Student: A nickel film lies on silicon, argon ions pass through the interface, and the claim is that the mixing per ion grows as the square of the energy deposited per unit length. If I double the energy, why don't I just double the number of atomic jumps? What is being assumed?

Lecturer: The square comes from counting thermally activated jumps around a line of heat that spreads and cools. The count rests on five premises.

First, the source. Each ion travels in a straight line along the interface normal, which we call the z axis, with z = 0 at the interface and z > 0 in the substrate. At time t = 0 it leaves the heat e_l per unit length on that line, the same at every depth. This line of heat is the spike.

Second, the medium. It is unbounded and uniform, and it conducts heat by Fourier's law with a constant conductivity K and a constant heat capacity C per unit volume. It is cold: its temperature before an impact is set to zero, and the heat of one spike has been carried away before the next ion arrives.

Third, the jumps. An atom at temperature T jumps at random instants, as a Poisson process with the rate

Γ(T) = ν exp(−Q/(k_B T)).   (1)

Here Q is the barrier, k_B is Boltzmann's constant, and ν is the attempt rate summed over all jump directions. The jumps take no heat from the spike. During one spike, an atom's temperature is evaluated at the distance from the line that the atom had at the impact.

Fourth, the steps. Each jump has length b and a direction drawn uniformly over the sphere, independently of earlier jumps, of the temperature gradient and of the chemical species. The number density n of atoms is held uniform and constant. The model contains no other transport, so it has no collisional relocation, no sputtering and no deposition during the bombardment.

Fifth, the beam. The ions land independently and uniformly at random. The fluence Φ is their mean number per unit area of interface, accumulated during a bombardment time t_b.

Student: But nickel and silicon are two materials, and you have given them one conductivity, one heat capacity and one barrier.

Lecturer: That is the content of the second, third and fourth premises. They replace the region around the interface by one effective medium, in which "nickel" and "silicon" are labels carried by the atoms. The labels affect neither the heat flow nor the jumps, so what we calculate is the spreading of labels in that medium. We need the temperature around one spike, then the number of jumps it causes, and then the displacement that many spikes produce.

Student: Then start with the temperature. Why should no heat flow along the ion's path?

Lecturer: Neither the source nor the medium depends on z, so the temperature has no gradient along z. For the same reason it does not depend on the angle around the line. With r the distance from the line and κ = K/C the thermal diffusivity, energy conservation and Fourier's law give

∂T/∂t = κ (1/r) ∂/∂r (r ∂T/∂r).   (2)

The solution for our source is

T(r, t) = [e_l/(4πKt)] exp(−u),   u = r²/(4κt).   (3)

Student: You wrote that down without solving anything. And why is K in the prefactor, when it is the heat capacity that turns energy into temperature?

Lecturer: We verify the equation, the energy and the initial condition in turn. Differentiating (3) in time gives ∂T/∂t = (u − 1)T/t. Differentiating in r gives ∂T/∂r = −rT/(2κt), and therefore

(1/r) ∂/∂r (r ∂T/∂r) = −T/(κt) + r²T/(4κ²t²) = (u − 1)T/(κt).

Multiplied by κ, this equals ∂T/∂t, so (2) is satisfied.

For the energy, take the area element in a plane perpendicular to the line. At fixed t it is dA = 2πr dr = 4πκt du. The heat per unit length is

∫ C T dA = C [e_l/(4πKt)] 4πκt ∫₀^∞ exp(−u) du = e_l,

because Cκ = K. That also explains the prefactor: the heat is shared over an area 4πκt, and the product of this area with C is 4πKt.

Finally, the fraction of the heat inside a fixed radius r is 1 − exp(−r²/(4κt)). It tends to 1 as t → 0 for every r > 0, so the heat starts on the line.

Student: Now I would take the temperature on the axis, put it into (1), and multiply by some radius squared and some lifetime. What fixes those two?

Lecturer: The integral of the rate over the plane and over time fixes both. An atom at distance r makes, on average,

m(r) = ∫₀^∞ Γ(T(r, t)) dt   (4)

jumps during one spike. A ring of area dA and unit length holds n dA atoms, so the spike causes nη jumps per unit length, where

η = ∫ m dA = ν ∫₀^∞ dt ∫₀^∞ 2πr dr exp(−Q/(k_B T(r, t))).   (5)

Since m is a pure number, η is an area. To evaluate it, define a time τ and a radius R by

τ = k_B e_l/(4πKQ),   R² = 4κτ = k_B e_l/(πCQ).   (6)

By (3), τ is the time at which the axis has cooled to the temperature Q/k_B. The second definition can be written πR²C(Q/k_B) = e_l, so R is the radius of the cylinder that the heat e_l would raise uniformly to Q/k_B.

With s = t/τ, the exponent in (5) becomes

Q/(k_B T) = s exp(u),

and the measure becomes dt dA = 4πκτ² s ds du. Hence

η = 4πκτ²ν ∫₀^∞ ds ∫₀^∞ du s exp(−s exp(u)).   (7)

Student: That is an exponential of an exponential. Are you going to expand about the axis and drop the rest?

Lecturer: No expansion is needed. The integrand is positive, so by Tonelli's theorem we may integrate over s first. For any λ > 0, the integral of s exp(−λs) from 0 to ∞ is 1/λ². With λ = exp(u) this gives exp(−2u), and the integral of exp(−2u) from 0 to ∞ is 1/2. The double integral in (7) is therefore 1/2, and

η = 2πκτ²ν = (1/2) πR² ντ.   (8)

That is your product of an area and a lifetime, with its coefficient determined. Inserting τ from (6) and κ = K/C,

η = 2π (K/C) ν k_B² e_l²/(16π²K²Q²) = ν k_B² e_l²/(8πKCQ²).   (9)

Doubling e_l doubles the area πR², and it also doubles the time τ. Your linear estimate counted one of these two factors.

Student: I distrust a result in which the Boltzmann factor has disappeared. An activated rate falls exponentially with Q, and you are left with 1/Q². Is the square of e_l an accident of that exponential too?

Lecturer: We can answer both questions by sorting the jumps according to the temperature at which they occur. Choose a temperature T. By (3), the axis is hotter than T until the time t_T = e_l/(4πKT). At an earlier time t, the region hotter than T is the disc u < ln(t_T/t), whose area is 4πκt ln(t_T/t). Integrate that area over time and call the result V(T):

V(T) = 4πκ ∫ t ln(t_T/t) dt, taken from 0 to t_T.

Integration by parts gives no boundary term, because t² ln(t_T/t) vanishes at both ends, and it leaves the integral of t/2, which is t_T²/4. So

V(T) = πκ t_T² = e_l²/(16πKCT²).   (10)

The part of the plane and of time spent between T and T + dT has the measure −(dV/dT) dT, and every point of it has the same jump rate. Thus

η = [e_l²/(8πKC)] ∫₀^∞ Γ(T) dT/T³.   (11)

The factor e_l²/(KC) stands outside the integral. It follows from heat conduction around a line, and it holds for any rate Γ(T) for which this integral converges.

Now insert (1) and substitute w = Q/(k_B T), so that dT/T³ becomes (k_B/Q)² w dw with the limits reversed:

η = [ν k_B² e_l²/(8πKCQ²)] ∫₀^∞ w exp(−w) dw.   (12)

The integral is 1, and we recover (9) by a second route. The exponential has disappeared because the spike contains every temperature. A higher barrier moves the jumps to proportionally higher temperatures, and by (10) the measure available there falls as the inverse square of the temperature.

Student: It contains every temperature because (3) is infinite on the axis at t = 0. How much of your answer comes from that singularity?

Lecturer: The rate (1) cannot exceed ν, however high the temperature, so the singularity produces no divergence. Equation (12) also says that the jumps are distributed over w with the normalised density w exp(−w). The fraction made at temperatures above Q/k_B is the integral of this density from 0 to 1, which is 1 − 2 exp(−1) = 0.264.

We can also remove the singularity and calculate the change. Let the heat start with a Gaussian profile of radius a,

T(r, 0) = [e_l/(πa²C)] exp(−r²/a²).

This is the line solution (3) at the time t₀ = a²/(4κ). The broadened spike therefore repeats the history of the line spike from t₀ onward, and in (7) the integral over s starts at

s₀ = t₀/τ = a²/R².

This time integrate over u first. The substitution y = s exp(u), with du = dy/y, gives

∫₀^∞ exp(−s exp(u)) du = E₁(s),

where the exponential integral E₁(s) is defined as the integral of exp(−y)/y from s to ∞. Dividing by the full value 1/2 of the double integral, the broadened spike gives the fraction

F(s₀) = 2 ∫ s E₁(s) ds, taken from s₀ to ∞,

of the line result. Integrate by parts, using dE₁/ds = −exp(−s)/s. The boundary term is −s₀²E₁(s₀), and the remaining integrand is s exp(−s), so

F(s₀) = (1 + s₀) exp(−s₀) − s₀² E₁(s₀).   (13)

F decreases from 1 at s₀ = 0 toward zero at large s₀. The line result is thus the limit a ≪ R, and (13) gives the reduction for any other starting radius.

Student: There is trouble at the other end as well. The axis cools as 1/t, and you integrate to infinite time.

Lecturer: The same function settles that, since F(s) is also the fraction of the line spike's jumps that occur after the time sτ. By (13) it is smaller than (1 + s) exp(−s). The fraction that occurs after 5τ is 0.0117.

Student: That convergence depends on cooling to zero. A wafer has some temperature T_a. What does "cold" have to be compared with?

Lecturer: Equation (2) is linear, so the local temperature is then T_a + T, with T still given by (3). Atoms now jump without any ion, so we count jumps in a finite region and a finite time interval, and we expand that count about T_a = 0. The term of first order is T_a times the integral of dΓ/dT over the region and the interval. As both grow, this coefficient converges, and the sorting that led to (11) gives its limit:

[e_l²/(8πKC)] ∫₀^∞ (dΓ/dT) dT/T³ = [ν k_B³ e_l²/(8πKCQ³)] ∫₀^∞ w³ exp(−w) dw.

The last integral is 6. Dividing by (9), the first-order term relative to η is

6 k_B T_a/Q.   (14)

The cold premise therefore requires 6k_B T_a ≪ Q. It also leaves out the jumps made between spikes, whose mean number per atom is Γ(T_a) t_b, so that number has to be small beside the number caused by the ions.

Student: So far you have counted jumps around one ion. An atom at the interface sees ions land near it and far from it, and most of them do nothing to it. How does that become a diffusion coefficient?

Lecturer: Fix attention on one atom. The mean number of ions that land in a ring of area dA around it is Φ dA, and each gives it m(r) jumps on average. The landing points are uniform, so this statement does not depend on where earlier spikes have moved the atom. Its mean total number of jumps is

⟨N⟩ = Φ ∫ m dA = Φη.   (15)

The area η thus has a second meaning: it is the mean number of jumps per atom per unit fluence.

A jump at an angle θ to the normal changes z by bμ, where μ = cos θ. For directions uniform over the sphere, μ is uniform between −1 and 1, so its mean is 0 and its mean square is 1/3. The displacement Δz is the sum of these changes. When we square it, the cross terms average to zero because the directions are independent, and N jumps give Nb²/3. Averaging over N as well, the variance is

σ² = ⟨Δz²⟩ = b²Φη/3.   (16)

We define the diffusion coefficient D by σ² = 2Dt_b, the variance that the one-dimensional diffusion equation produces in the time t_b. Then Dt_b = b²Φη/6, and with (9),

Dt_b/Φ = b² ν k_B² e_l²/(48πKCQ²).   (17)

This is the mixing rate of the line spike. It equals b²η/6, so its dimension is the fourth power of a length.

Student: I want the 48 accounted for. With steps along one axis I would have written b²/2 in place of b²/6.

Lecturer: That would put the whole length of every jump along z. Here a jump contributes b²/3 to the variance along z. The 48 is the product of the 8 in the jump count (9), the 3 from this projection, and the 2 in σ² = 2Dt_b. It goes with our convention that ν is the total attempt rate; if you start from a rate per direction, you must sum it over the directions before using (17).

Student: A variance does not make a diffusion profile. Your atom sits still, makes a burst of jumps when an ion lands close by, and sits still again. Why should its displacement be Gaussian?

Lecturer: It becomes Gaussian at large fluence, and we can calculate the approach. Use the characteristic function G(q) = ⟨exp(iqΔz)⟩, which for a sum of independent displacements is the product of their characteristic functions. For one jump, the average over μ gives

f(q) = sin(qb)/(qb).

In one spike at distance r, the number j of jumps has a Poisson distribution with mean m. Summing exp(−m) mʲ fʲ/j! over j gives the factor exp(−m(1 − f)) for that spike.

Now take a large area A around the atom. Averaged over its landing point, one ion contributes the factor

g = 1 + (1/A) ∫ [exp(−m(1 − f)) − 1] dA.

The number of ions in A has a Poisson distribution with mean ΦA, so the same sum gives G = exp(ΦA(g − 1)). The area cancels, and we can extend the integral over the plane:

ln G(q) = Φ ∫ [exp(−m(1 − f)) − 1] dA.   (18)

Insert 1 − f = q²b²/6 − q⁴b⁴/120 + … and expand the exponential:

ln G = −Φη b²q²/6 + Φ b⁴q⁴ (η/120 + η₂/72) + …,

where η₂ = ∫ m² dA. The cumulants are defined by ln G = −σ²q²/2 + c₄q⁴/24 − …, so the first term reproduces (16), and the second gives c₄ = Φb⁴(η/5 + η₂/3). The excess kurtosis γ = c₄/σ⁴, which is zero for a Gaussian, is

γ = (9/5 + 3η₂/η)/(Φη).

Your bursts are in the term with η₂.

Student: Then you still need η₂, and that looks worse than the integral we started with.

Lecturer: A bound is enough. At every instant the temperature is highest on the axis, so m(r) ≤ m(0). On the axis the rate is ν exp(−t/τ), whose time integral is m(0) = ντ. It follows that η₂ ≤ ντη, and

γ ≤ (9/5 + 3ντ)/(Φη).   (19)

The same bound makes the integral of every higher power of m finite. Put q = p/σ in the expansion of (18). Since σ² is proportional to Φ, the term in p² stays equal to −p²/2, the term in p⁴ falls as 1/Φ, and the higher terms fall as higher powers of 1/Φ. So G tends to exp(−p²/2), and by Lévy's continuity theorem Δz/σ tends to a standard Gaussian variable. The variance (16) holds at any fluence, and the Gaussian shape is its large-fluence limit.

Student: And what does the interface look like in that limit?

Lecturer: Let X(z) be the fraction of atoms that carry the nickel label. Initially X = 1 for z < 0 and X = 0 for z > 0, with the film and the substrate treated as half-spaces. An atom found at z is nickel if it started at a negative depth, that is, if its displacement exceeds z. Because the density is uniform, X(z) is the probability of such a displacement. For a Gaussian of variance 2Dt_b this is

X(z) = (1/2) erfc(z/(2√(Dt_b))),   (20)

where erfc is the complementary error function. Its integral from 0 to ∞ is 1/√π, so the number of nickel atoms per unit area that lie on the substrate side is

N_x = n ∫₀^∞ X dz = n √(Dt_b/π).   (21)

Both σ and N_x grow as √Φ. At fixed fluence both are proportional to e_l, although the rate (17) is proportional to its square. Neither depends on how fast the fluence is delivered, as long as each spike meets a cold medium. Equation (17) holds under the five premises, and (20) and (21) need the large-fluence limit in addition.

Student: Then put in numbers for nickel on silicon under argon, and tell me which of them are assumed.

Lecturer: Let the argon ions arrive along the normal, to a fluence of 10¹⁶ cm⁻². For the effective medium at the interface we take these assumed model parameters:

deposited heat e_l = 1 keV/nm,
conductivity K = 2 W/(m K),
atomic density n = 70 nm⁻³,
barrier Q = 1 eV,
jump length b = 0.25 nm.

We also assume a heat capacity of 3k_B per atom, so that C = 3nk_B = 2.90 × 10⁶ J/(m³ K). For the attempt rate we assume ν = k_B Θ/h, where h is Planck's constant and Θ is the Debye temperature of nickel, with the compiled value 450 K (listed by Wikipedia). This gives ν = 9.38 × 10¹² s⁻¹. The results that follow belong to this model and are not measured properties of the nickel–silicon pair.

The temperature scale is Q/k_B = 1.16 × 10⁴ K. Equation (6) gives τ = 0.549 ps and R = 1.23 nm, and an atom on the axis makes ντ = 5.15 jumps on average during one spike. From (8), η = 12.3 nm². The mixing rate (17) is

Dt_b/Φ = 0.128 nm⁴.

At the chosen fluence an atom makes Φη = 1230 jumps on average. Then Dt_b = 12.8 nm², and the standard deviation of the displacement is σ = 5.05 nm. The bound (19) on the excess kurtosis is 0.0141. In the Gaussian profile (20), the nickel fraction at the depth σ below the original interface is 0.159, and (21) gives 1.41 × 10¹⁶ nickel atoms per cm² on the substrate side, or 1.41 per incident ion.

Student: What do my objections about the infinite core and the warm wafer amount to with these numbers?

Lecturer: For an assumed starting radius a = 0.5 nm, s₀ = 0.165, and (13) multiplies the rate by 0.950. For a background temperature of 80 K, the first-order term (14) is 0.0414 of the rate. Each of these changes is less than a tenth of the rate, and they have opposite signs.

Student: The conductivity worries me more, because you assumed it. Suppose I insist on the value for bulk silicon.

Lecturer: Then set K to the compiled value of 130 W/(m K) (Ioffe Institute) and keep the other parameters. By (6), R does not contain K and is unchanged, while τ falls to 8.45 fs. The same region is heated, but for a time shorter by the factor 65, and the rate (17) falls by that factor to 0.00197 nm⁴. The standard deviation varies as 1/√K, so at the same fluence the model gives σ = 0.627 nm in place of 5.05 nm.

The interface stays almost sharp with the conductivity of bulk silicon, spreads over many nanometres with the assumed K = 2 W/(m K), and becomes twice as wide again when we double e_l from its assumed 1 keV/nm. The curves show the nickel fraction (20) at the fluence Φ = 10¹⁶ cm⁻², with all other parameters held fixed. Each crosses the horizontal line X = 0.159 at its own depth σ, which for the doubled heat is 10.1 nm: four times the mixing rate gives only twice the width.

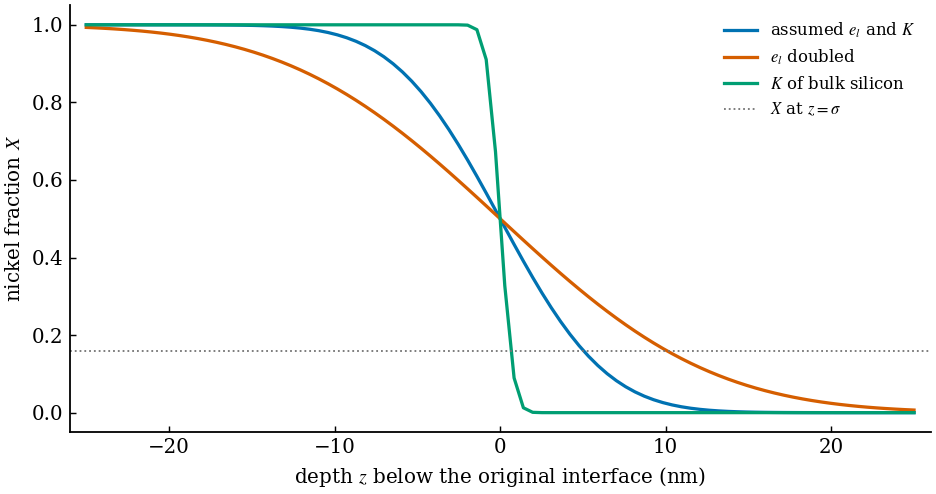

